# The thin-plate spline wafer map as a kriging predictor

## Two definitions of a wafer map

A capacitive gauge returns heights $z_1,\dots,z_n$ at sites $\mathbf x_i=(x_i,y_i)$ on a wafer. The $n>3$ sites are distinct and do not all lie on one line. Write $\mathbf p(\mathbf x)=(1,x,y)^T$, so that a plane is $\mathbf p^T\mathbf a$ with $\mathbf a=(a_0,a_1,a_2)^T$. The $n\times3$ matrix $P$ with rows $\mathbf p(\mathbf x_i)^T$ has rank 3.

A *contrast* $c$ is a finite set of real coefficients $c_j$ at points $\boldsymbol\xi_j$ such that $c(f)=\sum_jc_jf(\boldsymbol\xi_j)$ vanishes for every plane. A contrast on the sites is a vector with $P^T\mathbf c=0$. For an arbitrary length $\ell$ and contrasts $c,d$ whose points are separated by $r_{ij}$, define

$$G(r)=\frac{r^2}{8\pi}\ln\frac r\ell,\quad G(0)=0,\qquad \mathcal G(c,d)=\sum_{i,j}c_id_j\,G(r_{ij}).\tag{1}$$

Each term of $r_{ij}^2=|\boldsymbol\xi_i|^2-2\boldsymbol\xi_i\cdot\boldsymbol\xi'_j+|\boldsymbol\xi'_j|^2$ is a plane in at least one of the two points. The double sum therefore annihilates constants and multiples of $r_{ij}^2$, and $\mathcal G$ is independent of $\ell$.

**The spline.** Call a function admissible if it is continuous and its second derivatives, taken as distributions, are square integrable over the whole plane. For $\lambda>0$, the thin-plate spline is the admissible minimiser of

$$S[f]=\sum_i\big(z_i-f(\mathbf x_i)\big)^2+\lambda B[f],\qquad B[f]=\int_{\mathbb R^2}\big(f_{xx}^2+2f_{xy}^2+f_{yy}^2\big)\,d^2x.\tag{2}$$

The bending integral $B$ is zero for planes and positive for all other admissible functions.

**The kriging predictor.** Let $z_i=Z(\mathbf x_i)+\varepsilon_i$. The errors have zero mean and variance $\sigma^2>0$, and are uncorrelated with one another and with $Z$. The surface $Z$ is an unknown plane plus a zero-mean random field with generalized covariance $bG$, $b>0$, which means

$$\operatorname{Cov}\big[c(Z),d(Z)\big]=b\,\mathcal G(c,d)\tag{3}$$

for all contrasts. The universal kriging predictor of $Z(\mathbf x)$ is the combination $\hat Z=\boldsymbol\gamma^T\mathbf z$ with the least mean square error $V$ among those that are unbiased for every plane, that is, those with $P^T\boldsymbol\gamma=\mathbf p(\mathbf x)$.

**Result.** With $K_{ij}=G(|\mathbf x_i-\mathbf x_j|)$, the unique minimiser of (2) is

$$s(\mathbf x)=\mathbf p(\mathbf x)^T\mathbf a+\sum_iw_i\,G(|\mathbf x-\mathbf x_i|),\tag{4}$$

$$M\begin{pmatrix}\mathbf w\\\mathbf a\end{pmatrix}=\begin{pmatrix}\mathbf z\\0\end{pmatrix},\qquad M=\begin{pmatrix}K+\lambda I&P\\P^T&0\end{pmatrix}.\tag{5}$$

The last block row makes the weights orthogonal to all planes. For every set of readings and every point,

$$s(\mathbf x)=\hat Z(\mathbf x)\qquad\text{when}\qquad\lambda=\sigma^2/b.\tag{6}$$

Here $b$ is a squared height per area and $\lambda$ is an area.

## Route A: Green's function and Lagrange multipliers

### The point-load solution

Varying (2) with a smooth function of compact support and integrating by parts twice gives

$$\lambda\nabla^4f=\sum_i\big(z_i-f(\mathbf x_i)\big)\,\delta(\mathbf x-\mathbf x_i).$$

Direct differentiation gives $\nabla^2G=[\ln(r/\ell)+1]/2\pi$. This function is harmonic for $r>0$, and its gradient has unit flux through every circle about the origin. Hence $\nabla^4G=\delta$, and we take (4) as a trial solution with $\mathbf w$ a contrast.

At large $r=|\mathbf x|$, expand each $G(|\mathbf x-\mathbf x_i|)$ in powers of $\mathbf x_i$. The terms of order zero and one cancel because $P^T\mathbf w=0$, so the sum starts with second derivatives of $G$. The second derivatives of $s$ are then $O(r^{-2})$ and its third derivatives $O(r^{-3})$. At the sites the second derivatives have logarithmic singularities, which are square integrable. Thus $s$ is admissible.

### The bending identity

Let $B[s,\eta]=\int s_{\alpha\beta}\eta_{\alpha\beta}\,d^2x$, where Greek subscripts denote derivatives and are summed over $x,y$. For admissible $\eta$, two integrations by parts on a disc of radius $L$ containing all sites, with outward normal $\mathbf n$, give

$$\int_{r<L}s_{\alpha\beta}\eta_{\alpha\beta}\,d^2x=\sum_iw_i\eta(\mathbf x_i)+\oint\big(\nabla\eta\cdot\partial_n\nabla s-\eta\,\partial_n\nabla^2s\big)\,dl.$$

The Cauchy–Schwarz inequality along rays bounds the angular mean of $|\nabla\eta|$ by $O(\sqrt{\ln(L/\ell)})$. A further radial integration bounds that of $|\eta|$ by $O(L\sqrt{\ln(L/\ell)})$. Both boundary terms are therefore $O(L^{-1}\sqrt{\ln(L/\ell)})$, and $L\to\infty$ leaves

$$B[s,\eta]=\sum_iw_i\eta(\mathbf x_i),\qquad B[s]=\mathbf w^TK\mathbf w.\tag{7}$$

If $\mathbf w\ne0$, then $\nabla^4s\neq0$ and $s$ is not a plane, so $\mathbf w^TK\mathbf w>0$. The argument holds for any set of distinct points, so (3) assigns a positive variance to every nonzero contrast.

### The minimum

The matrix $M$ is invertible. Indeed, for a null vector, $\mathbf w$ is a contrast, and multiplying the first block row by $\mathbf w^T$ gives $\mathbf w^T(K+\lambda I)\mathbf w=0$. Hence $\mathbf w=0$, and the rank of $P$ gives $\mathbf a=0$.

The solution of (5) satisfies $z_i-s(\mathbf x_i)=\lambda w_i$. By (7),

$$S[s+\eta]-S[s]=2\sum_i\big[\lambda w_i-z_i+s(\mathbf x_i)\big]\eta(\mathbf x_i)+\sum_i\eta(\mathbf x_i)^2+\lambda B[\eta].$$

The first sum vanishes. The remainder is positive unless $\eta$ is a plane that vanishes at all sites, and such a plane is zero. This proves (4), (5) and uniqueness.

### The kriging equations

Put $g_i=G(|\mathbf x-\mathbf x_i|)$. For unbiased weights, the coefficients $1$ at $\mathbf x$ and $-\gamma_i$ at the sites form a contrast. Equation (3) and $G(0)=0$ give

$$V=b\big(\boldsymbol\gamma^TK\boldsymbol\gamma-2\boldsymbol\gamma^T\mathbf g\big)+\sigma^2\boldsymbol\gamma^T\boldsymbol\gamma.$$

Add the constraint term $2b\,\boldsymbol\mu^T(P^T\boldsymbol\gamma-\mathbf p)$ and differentiate. With $\lambda=\sigma^2/b$, the stationarity conditions and the value of $V$ at their solution are

$$M\begin{pmatrix}\boldsymbol\gamma\\\boldsymbol\mu\end{pmatrix}=\begin{pmatrix}\mathbf g\\\mathbf p\end{pmatrix},\qquad V=-b\big(\boldsymbol\gamma^T\mathbf g+\boldsymbol\mu^T\mathbf p\big).\tag{8}$$

This is the unique minimum, because two unbiased weight vectors differ by a contrast, on which $K+\lambda I$ is positive. Since $M$ is symmetric,

$$\hat Z=\begin{pmatrix}\mathbf g^T&\mathbf p^T\end{pmatrix}M^{-1}\begin{pmatrix}\mathbf z\\0\end{pmatrix}=\mathbf g^T\mathbf w+\mathbf p^T\mathbf a=s(\mathbf x),$$

which proves (6).

## Route B: Fourier representation and orthogonal projection

### The bending integral as a norm

Use the transform $\tilde u(\mathbf k)=\int u\,e^{-i\mathbf k\cdot\mathbf x}d^2x$ and the inner product $\langle u,v\rangle=\int uv\,d^2x$ of real functions. For admissible $f$, set $u=-\nabla^2f$. The identity $\nabla^2f_{\alpha\beta}=-u_{\alpha\beta}$ shows that $f_{\alpha\beta}$ has the transform $-k_\alpha k_\beta\tilde u/k^2$, where $k_\alpha$ are the components of $\mathbf k$. Since $k_x^4+2k_x^2k_y^2+k_y^4=k^4$, Parseval's theorem gives $B[f]=\|u\|^2$.

Conversely, every square-integrable $u$ defines an admissible function, unique up to a plane:

$$f(\mathbf x)=\text{plane}+\int\frac{d^2k}{(2\pi)^2}\,\frac{\tilde u(\mathbf k)}{k^2}\Big[e^{i\mathbf k\cdot\mathbf x}-(1+i\mathbf k\cdot\mathbf x)\chi(k)\Big].$$

Here $\chi=1$ for $k<1/\ell$ and $\chi=0$ otherwise. The integral converges because the bracket divided by $k^2$ is square integrable. A contrast annihilates the plane and the subtracted terms, so

$$c(f)=\langle\phi_c,u\rangle,\qquad\tilde\phi_c(\mathbf k)=\frac1{k^2}\sum_jc_je^{-i\mathbf k\cdot\boldsymbol\xi_j}.\tag{9}$$

The sum is $O(k^2)$ at small $k$ and bounded at large $k$, so $\phi_c$ is square integrable.

### The kernel from a scaling argument

Integration over the direction of $\mathbf k$ produces the Bessel function $J_0$:

$$\langle\phi_c,\phi_d\rangle=\frac1{2\pi}\int_0^\infty\frac{dk}{k^3}\sum_{i,j}c_id_jJ_0(kr_{ij}).$$

The double sum annihilates $1$ and $r_{ij}^2$, so these may be subtracted to make each term converge separately. With $t=kr$,

$$\frac1{2\pi}\int_0^\infty\Big[J_0(kr)-1+\tfrac14k^2r^2\chi(k)\Big]\frac{dk}{k^3}=\frac{r^2}{2\pi}\Big[C+\int_1^{r/\ell}\frac{dt}{4t}\Big]=G(r)+\frac{Cr^2}{2\pi}.$$

The constant $C$ is the value of the $t$ integral with the cutoff at $t=1$. The double sum removes its term, leaving

$$\langle\phi_c,\phi_d\rangle=\mathcal G(c,d).\tag{10}$$

By (9) and (10), the surface given by the Fourier integral for $f$ above, with $u$ white noise of intensity $b$, has the covariance (3). Its spectral density is $b/k^4$ with respect to $d^2k/(2\pi)^2$.

### The spline, mode by mode

The site contrasts form a space of dimension $n-3$. Choose an orthonormal basis $\mathbf q_m$ of this space that diagonalises the symmetric form $\mathcal G$, and let $\phi_m$ be the corresponding functions (9). Then $\langle\phi_m,\phi_{m'}\rangle=\kappa_m\delta_{mm'}$. Each $\kappa_m$ is positive, because exponentials belonging to distinct sites are linearly independent.

The plane in $f$ does not affect $B$. Minimising over it removes the component of the residual vector in the column space of $P$. Put $\zeta_m=\mathbf q_m^T\mathbf z$ and $u=\sum_m\beta_m\phi_m+u_\perp$, with $u_\perp$ orthogonal to all $\phi_m$. What remains of (2) is

$$S=\sum_m\big[(\zeta_m-\kappa_m\beta_m)^2+\lambda\kappa_m\beta_m^2\big]+\lambda\|u_\perp\|^2.$$

Its unique minimum is at

$$u_\perp=0,\qquad\beta_m=\frac{\zeta_m}{\kappa_m+\lambda}.\tag{11}$$

Thus $u=\phi_w$ for the contrast $\mathbf w=\sum_m\beta_m\mathbf q_m$, and the minimiser $s$ obeys $c(s)=\mathcal G(c,w)$ for every contrast $c$. The difference $s-\sum_iw_iG(|\mathbf x-\mathbf x_i|)$ is annihilated by all contrasts. Applying the one formed from $\mathbf x$ and three non-collinear sites shows that this difference is a plane, which proves (4). The residual vector is $\sum_m(\zeta_m-\kappa_m\beta_m)\mathbf q_m=\lambda\mathbf w$, which proves (5).

To evaluate $s$ at $\mathbf x$, let $\mathbf h=P(P^TP)^{-1}\mathbf p(\mathbf x)$, so that $\mathbf h^T\mathbf z$ is the height of the least-squares plane there. Let $d$ be the contrast with coefficients $1$ at $\mathbf x$ and $-h_i$ at the sites, and put $\rho_m=\langle\phi_d,\phi_m\rangle$. The residual is orthogonal to $\mathbf h$, so $s(\mathbf x)=\mathbf h^T\mathbf z+d(s)$, or

$$s(\mathbf x)=\mathbf h^T\mathbf z+\sum_m\frac{\rho_m\zeta_m}{\kappa_m+\lambda}.\tag{12}$$

### Kriging, mode by mode

Every unbiased weight vector has the form $\mathbf h+\sum_mt_m\mathbf q_m$. Its prediction error is $e_0-\sum_mt_m\zeta_m$, where $e_0=d(Z)-\mathbf h^T\boldsymbol\varepsilon$ is the error of the least-squares plane. By (3) and (10), the $\zeta_m$ are uncorrelated, with variances $b\kappa_m+\sigma^2$. Since $\mathbf h^T\mathbf q_m=0$, their covariances with $e_0$ are $b\rho_m$. Each $t_m$ therefore minimises its own quadratic, giving

$$t_m=\frac{b\rho_m}{b\kappa_m+\sigma^2},\qquad V=V_0-\sum_m\frac{b^2\rho_m^2}{b\kappa_m+\sigma^2},\tag{13}$$

with $V_0=b\,\mathcal G(d,d)+\sigma^2\mathbf h^T\mathbf h$. For $\lambda=\sigma^2/b$, the predictor $\mathbf h^T\mathbf z+\sum_mt_m\zeta_m$ coincides with (12), which proves (6).

By (11), the map retains the fraction $\kappa_m/(\kappa_m+\lambda)$ of each measured contrast $\zeta_m$. It interpolates the readings as $\lambda\to0$ and tends to the least-squares plane as $\lambda\to\infty$.

## Example: centre height from 100 readings

A model wafer of diameter 300 mm is read on five concentric rings of radii $R_j=j\Delta$, with $\Delta$ = 28 mm. Each ring has $N$ = 20 equally spaced sites at the same azimuths. Assume $\sigma$ = 0.5 µm and $b$ = 0.01 µm²/mm², so that $\lambda$ = 25 mm².

Place the origin at the centre, take $\ell=\Delta$, and average the site equations of (5) over each ring. The tilt terms cancel. With $\bar z_j$ the mean reading and $W_j$ the sum of the spline weights on ring $j$,

$$\sum_l\bar K_{jl}W_l+\frac\lambda NW_j+a_0=\bar z_j,\qquad\sum_jW_j=0,\tag{14}$$

$$\bar K_{jl}=\frac1N\sum_{\nu=0}^{N-1}G\Big(\sqrt{(R_j-R_l)^2+4R_jR_l\sin^2(\pi\nu/N)}\Big).$$

The centre height is $s(0)=a_0+\sum_jW_jG(R_j)$, and the fitted ring means are $\bar z_j-\lambda W_j/N$.

By symmetry and uniqueness, the kriging weights for the centre take a common value $\Gamma_j/N$ on ring $j$. Equation (8) then reduces to a system with the matrix of (14) and right-hand sides $G(R_j)$ and $1$. The mean readings in the table are made up for the exercise.

| $R_j$ (mm) | $\bar z_j$ (µm) | Fitted mean (µm) | $\Gamma_j$ |
|---|---|---|---|
| 28 | 19.30 | 19.29 | 1.4166 |
| 56 | 16.90 | 16.95 | -0.4550 |
| 84 | 13.40 | 13.32 | 0.0273 |
| 112 | 7.90 | 7.83 | 0.0134 |
| 140 | 1.40 | 1.52 | -0.0022 |

The spline gives $s(0)$ = 20.12 µm, and kriging gives $\sum_j\Gamma_j\bar z_j$ = 20.12 µm. The model's root-mean-square prediction error is $\sqrt V$ = 0.50 µm, against $\sqrt{V_0}$ = 1.6 µm for the least-squares plane.

In Route B, $\rho_m$ vanishes at the centre except for the four modes that are constant on each ring. Their eigenvalues run from 29.9 to 8410 mm², and their retained fractions from 0.545 to 0.997. Equations (12) and (13) give the same height and variance as Route A.

How much accuracy is lost if the spline is fitted with a $\lambda$ other than $\sigma^2/b$? The figure shows the model's root-mean-square error of the centre height (12) against $\lambda$, for the same sites and $b$ = 0.01 µm²/mm², with $\sigma$ = 0.5 µm and for noisier gauges with 2 and 4 µm. Each curve has its minimum at $\lambda=\sigma^2/b$, where the spline is the kriging predictor, and rises to the error of the least-squares plane at large $\lambda$; too little smoothing costs almost nothing for the quietest gauge but much more for the noisier ones.

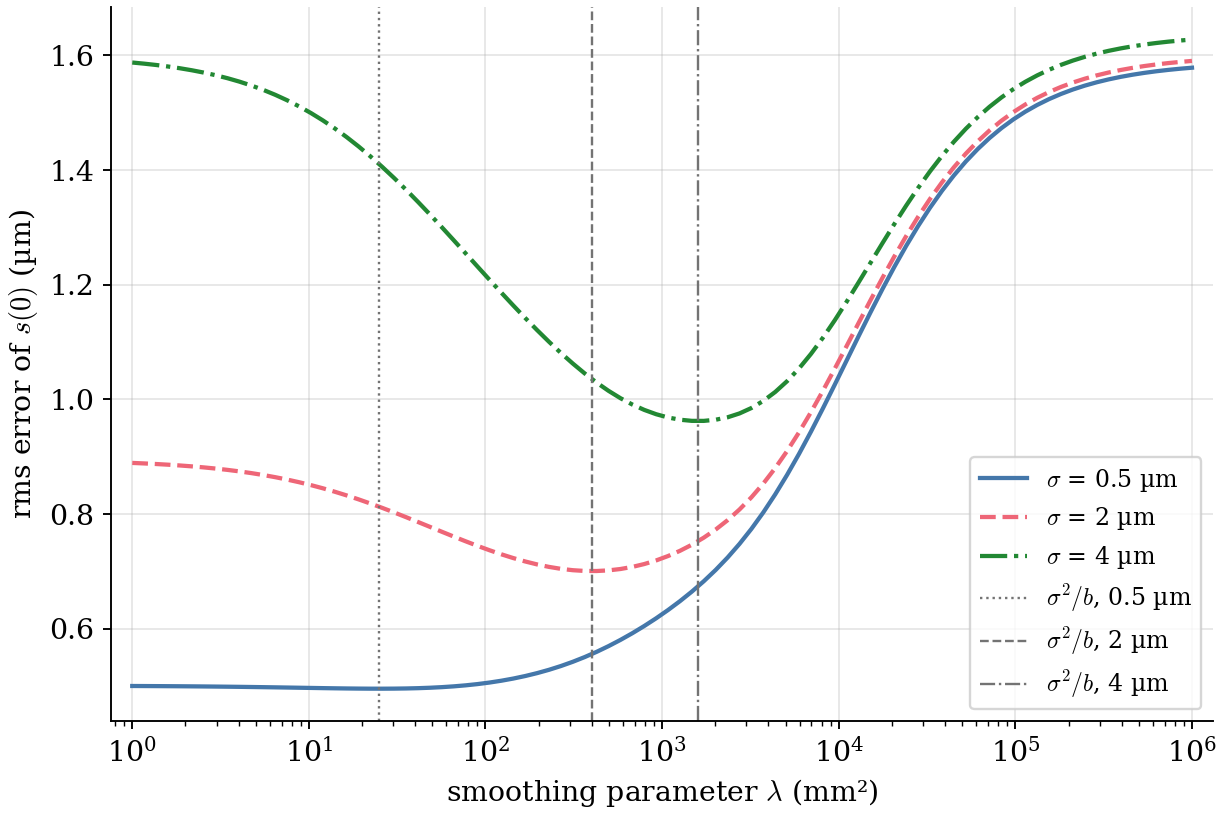

## What each route assumes

**Both routes** take distinct, non-collinear sites, a positive $\lambda$, and a bending integral extending over the whole plane, including the exterior of the wafer. Distinctness makes $K$ positive on contrasts, and non-collinearity fixes the plane. On the statistical side, both take $b$ and $\sigma^2$ as known and seek the best linear unbiased predictor. They use first and second moments and require no Gaussian distribution.

**Route A** starts from a trial form built on $\nabla^4G=\delta$ and verifies it. It needs the decay that removes the boundary terms in (7), and it obtains the equivalence from the symmetry of $M$. It extends to unequal noise variances $\sigma_i^2$: weighting the squared residuals by $\sigma^2/\sigma_i^2$ replaces $\lambda I$ by $\operatorname{diag}(\sigma_i^2/b)$ in both (5) and (8).

**Route B** needs no trial form. It uses the translation invariance of $B$, Parseval's theorem and orthogonal decomposition in the space of square-integrable functions, and it obtains $G$ from the spectrum $k^{-4}$. Equal residual weights and equal, uncorrelated errors allow one orthonormal basis to separate both minimisations.

In either route, multiplying $b$ and $\sigma^2$ by a common factor leaves the map unchanged and multiplies $V$ by that factor. The ratio $\lambda$ thus determines the wafer map, while its error variance requires $b$ or $\sigma^2$ in addition.